# Office hours: how many dopants hold a vacancy?

**Student:** I have a concentration $A$ of tin in silicon and a concentration $V$ of vacancies. If tin attracts vacancies, every vacancy should end up beside a tin atom. Why is there anything to calculate?

**Lecturer:** Because a separated vacancy has many more places to be than a bound one. Binding lowers the energy, separation raises the number of arrangements, and temperature sets the balance. Here are the premises of the model.

1. The crystal has volume $\Omega$ and $M$ equivalent lattice sites, each with four nearest neighbours. The site density is $N_s=M/\Omega$.
2. It holds $N_A$ substitutional dopants and $N_V$ vacancies, bound ones included. Both totals are fixed, so $A=N_A/\Omega$ and $V=N_V/\Omega$ are fixed too.
3. A pair is one dopant with one vacancy on a nearest-neighbour site. Its energy lies $E_b>0$ below that of the separated partners. No other complexes form.
4. All defects are neutral, and the vibrational and electronic factors of a pair equal the product of those of its separated partners.
5. The defects are dilute: each is placed as if the others blocked no sites.
6. Pairing and dissociation have reached equilibrium at temperature $T$.

**Student:** Premise 5 bothers me. A vacancy can't sit on a tin atom, and if it sits next to one, it isn't free.

**Lecturer:** Then let's bound what the premise drops. An isolated defect closes its own site and four neighbours to a new isolated defect, five sites in all. A pair closes its two sites and their six other neighbours, eight in all, which is less than the ten we get by charging five to each partner. So the closed fraction of sites is at most

$$\frac{5(A+V)}{N_s}.$$

Premise 5 sets this fraction to zero. We'll evaluate it at the end.

## Counting the arrangements

**Student:** Fine. Suppose there are $p$ pairs. What do I count?

**Lecturer:** Three populations: $a=N_A-p$ free dopants, $v=N_V-p$ free vacancies and $p$ pairs. A free defect has $M$ possible positions. Let a pair have $gM$ distinct states. Members of one population are interchangeable, so we divide by the factorials. With the Boltzmann factor for the binding energy, the statistical weight of $p$ pairs is

$$w(p)=\frac{M^{a}}{a!}\,\frac{M^{v}}{v!}\,\frac{(gM)^p}{p!}\,e^{pE_b/k_BT}.$$

**Student:** Each bond joins two sites and there are $2M$ bonds. So $g=2$, surely?

**Lecturer:** Count the states on one bond. Tin can be on the left with the vacancy on the right, or the reverse. These are different arrangements if the tin stays on its lattice site. Two states on each of $2M$ bonds give $4M$ states. Equivalently, there are $M$ sites for the tin and four neighbours for the vacancy. Hence $g=4$.

**Student:** And if the tin relaxes to the middle of the bond, between two half-empty sites?

**Lecturer:** Then the two labels describe the same relaxed state. There is one state per bond, and $g=2$. I'll keep $g$ in the algebra. The main result uses the on-site geometry, $g=4$, and the mid-bond geometry follows by replacing 4 with 2.

## From weights to mass action

**Student:** Now you'll maximise $w$ with Stirling's formula?

**Lecturer:** We can work with averages instead. Compare neighbouring weights. Going from $p-1$ to $p$ pairs turns $a+1$ free dopants into $a$, and $v+1$ free vacancies into $v$. Therefore

$$p\,w(p)=\kappa\,(a+1)(v+1)\,w(p-1),\qquad \kappa=\frac{g}{M}e^{E_b/k_BT}.$$

Here $a$ and $v$ belong to $p$ pairs, so $a+1$ and $v+1$ are the free numbers at $p-1$ pairs. Sum over $p$, rename $p-1$ as $p$, and divide by the sum of all weights:

$$\langle p\rangle=\kappa\,\langle a v\rangle .$$

The term with the largest possible $p$ causes no trouble in the renaming, because there $av=0$.

**Student:** But you want $\langle a\rangle\langle v\rangle$, not $\langle av\rangle$. You can't just split an average.

**Lecturer:** Right, so we calculate the difference. Both $a$ and $v$ equal a constant minus $p$, so their covariance is the variance of $p$:

$$\langle av\rangle=\langle a\rangle\langle v\rangle+\operatorname{Var}p .$$

To bound the variance, multiply the relation between neighbouring weights by another factor $p$ before summing. After the renaming this factor becomes $p+1$:

$$\langle p^2\rangle=\kappa\langle av(p+1)\rangle .$$

Subtract $\langle p\rangle^2=\kappa\langle av\rangle\langle p\rangle$:

$$\operatorname{Var}p=\langle p\rangle+\kappa\operatorname{Cov}(av,p).$$

**Student:** And the sign of that covariance?

**Lecturer:** It is not positive. As $p$ rises, $av=(N_A-p)(N_V-p)$ falls throughout the allowed range. Take two independent draws $p$ and $p'$. The difference in $av$ and the difference in $p$ then have opposite signs or vanish, so the average of their product is at most zero. That average is twice the covariance. Thus $\operatorname{Var}p\le\langle p\rangle$, and

$$0\le\frac{\kappa\operatorname{Var}p}{\langle p\rangle}\le\kappa .$$

Now define

$$K=\kappa\Omega=\frac{g}{N_s}e^{E_b/k_BT}.$$

At fixed $K$ and fixed concentrations, $\kappa=K/\Omega$ tends to zero as the crystal grows. The variance term drops out. With $P=\langle p\rangle/\Omega$, division by $\Omega$ gives the law of mass action:

$$P=K(A-P)(V-P).$$

**Student:** Check the units for me.

**Lecturer:** $K$ is a volume, since $1/N_s$ is a volume and the other factors are pure numbers. Then $K$ times two concentrations is a concentration. For the on-site pair,

$$K=\frac{4}{N_s}e^{E_b/k_BT}.$$

## Solving at fixed totals

**Student:** Why not replace $A-P$ by $A$ and be done?

**Lecturer:** Because pairing uses up both partners, and the totals are what we fixed. Divide the mass-action law by $K$ and expand:

$$\frac{P}{K}=AV-(A+V)P+P^2 .$$

Collect the terms and set $S=A+V+1/K$:

$$P^2-SP+AV=0 .$$

The two roots are $\tfrac12\left(S\pm\sqrt{S^2-4AV}\right)$.

**Student:** Two answers. How do I know that the plus sign is wrong? And could the square root be imaginary?

**Lecturer:** The second question first. Expanding the square gives

$$S^2-4AV=(A-V)^2+\frac{2(A+V)}{K}+\frac{1}{K^2}>0,$$

so both roots are real. For the sign, let $m$ be the smaller of $A$ and $V$. Physically, $P$ cannot exceed $m$. Evaluate $q(P)=P^2-SP+AV$ at two points:

$$q(0)=AV>0,\qquad q(m)=(A-m)(V-m)-\frac{m}{K}=-\frac{m}{K}<0 .$$

One root therefore lies between 0 and $m$, and the other lies above $m$. The lower root is the physical one:

$$\boxed{P=\frac{S-\sqrt{S^2-4AV}}{2},\qquad S=A+V+\frac1K}$$

The paired fraction of the dopant is $P/A$, and that of the vacancies is $P/V$.

**Student:** If $K$ is huge and $A\ge V$, I'm subtracting two nearly equal numbers to find the free vacancies. My calculator will hate that.

**Lecturer:** Then rearrange first. Write $R=\sqrt{S^2-4AV}$. Multiplying the numerator and denominator of the boxed result by $S+R$ gives

$$P=\frac{2AV}{S+R}.$$

For the free vacancies, put $c=V-P$. Then $A-P=A-V+c$, and mass action becomes

$$V-c=Kc(A-V+c),\qquad\text{or}\qquad c^2+\left(A-V+\frac1K\right)c-\frac VK=0 .$$

The product of the roots is negative, so exactly one root is positive. Its discriminant is

$$\left(A-V+\frac1K\right)^2+\frac{4V}{K}=R^2,$$

as comparison with the expanded form of $S^2-4AV$ shows. Rationalising the positive root gives

$$c=\frac{2V/K}{A-V+1/K+R}.$$

For $A\ge V$ no term in the denominator is negative, and the subtraction $V-P$ is gone. Compute $R$ from the expanded form of $S^2-4AV$, in which no term is negative either.

**Student:** Do the limits behave?

**Lecturer:** When $K\to0$, $S$ and $R$ both approach $1/K$, so $P/K\to AV$: pairs form in proportion to each total. When $K\to\infty$, $S\to A+V$ and $R\to|A-V|$, so $P\to m$: the scarcer partner is used up.

**Student:** So with strong binding $K$ disappears?

**Lecturer:** It disappears from the limiting value of $P$, but not from the free vacancies. Take $A>V$. The equation for $c$ can be written as

$$c=\frac{V}{1+K(A-V+c)} .$$

As $K\to\infty$, $c\to0$, and therefore

$$Kc\to\frac{V}{A-V}.$$

In this limit, halving $K$ doubles the free-vacancy concentration. That is where the choice between $g=4$ and $g=2$ shows.

## Tin-vacancy pairs at 150 °C

**Student:** Then put in numbers for tin-doped silicon.

**Lecturer:** We'll use a model of it. The given conditions are a temperature of 150 °C, which is 423.15 K with the zero of the Celsius scale at 273.15 K, a tin total $A=$ 10¹⁸ $\mathrm{cm^{-3}}$ and a vacancy total $V=$ 2 × 10¹⁷ $\mathrm{cm^{-3}}$. The assumed site density is $N_s=$ 5 × 10²² $\mathrm{cm^{-3}}$. I also assume a binding energy of 1.2 eV, and for contrast a weaker one of 0.4 eV. The results belong to this model.

For the stronger binding and $g=4$, the thermal energy is $k_BT=$ 36.5 meV and

$$K=\frac{4}{N_s}e^{E_b/k_BT}$$

equals 1.57 × 10⁻⁸ $\mathrm{cm^3}$, so $1/K$ is 6.38 × 10⁷ $\mathrm{cm^{-3}}$. The formulas for $P$ and $c$ give:

| $E_b$ (eV) | $g$ | Paired tin fraction $P/A$ | Free vacancies $c$ ($\mathrm{cm^{-3}}$) |
|---|---|---|---|
| 1.2 | 4 | 0.200 | 1.59 × 10⁷ |
| 1.2 | 2 | 0.200 | 3.19 × 10⁷ |
| 0.4 | 4 | 0.159 | 4.08 × 10¹⁶ |
| 0.4 | 2 | 0.134 | 6.64 × 10¹⁶ |

**Student:** In the first two rows the paired fraction is just $V/A$. Most of the tin has no vacancy, even with strong binding.

**Lecturer:** Yes, the vacancies run out first. Changing $g$ from 4 to 2 leaves that fraction unchanged to the figures shown, while the free vacancies double. With the weaker binding, $1/K$ is comparable with the totals: it is 2.15 × 10¹⁷ $\mathrm{cm^{-3}}$ for $g=4$. There the change in $g$ alters the paired fraction visibly, and the free vacancies rise by less than a factor of two.

The on-site pair, $g=4$, binds a larger fraction of the tin than the mid-bond pair, $g=2$, at intermediate binding energies, but both curves level off at the same limit $V/A$. The plot shows $P/A$ against $E_b$ at 150 °C, with $A=$ 10¹⁸ $\mathrm{cm^{-3}}$, $V=$ 2 × 10¹⁷ $\mathrm{cm^{-3}}$ and $N_s=$ 5 × 10²² $\mathrm{cm^{-3}}$ held fixed.

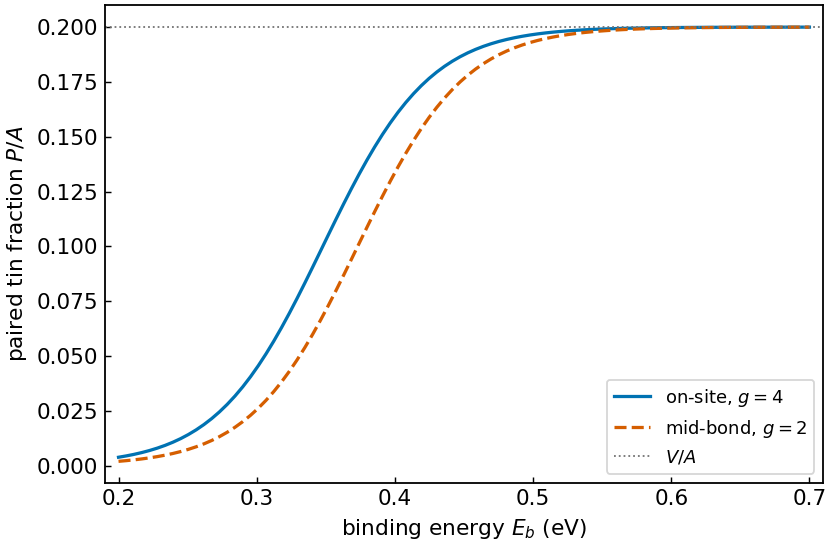

**Student:** And the two things you promised were small?

**Lecturer:** The bound on the closed fraction of sites, $5(A+V)/N_s$, is 1.20 × 10⁻⁴. For a crystal of 1 $\mathrm{mm^3}$, the bound $K/\Omega$ on the relative fluctuation term is 1.57 × 10⁻⁵ in the first row. With the on-site pair and the stronger assumed binding, the model therefore pairs a fraction 0.200 of the tin and leaves 1.59 × 10⁷ free vacancies per cubic centimetre.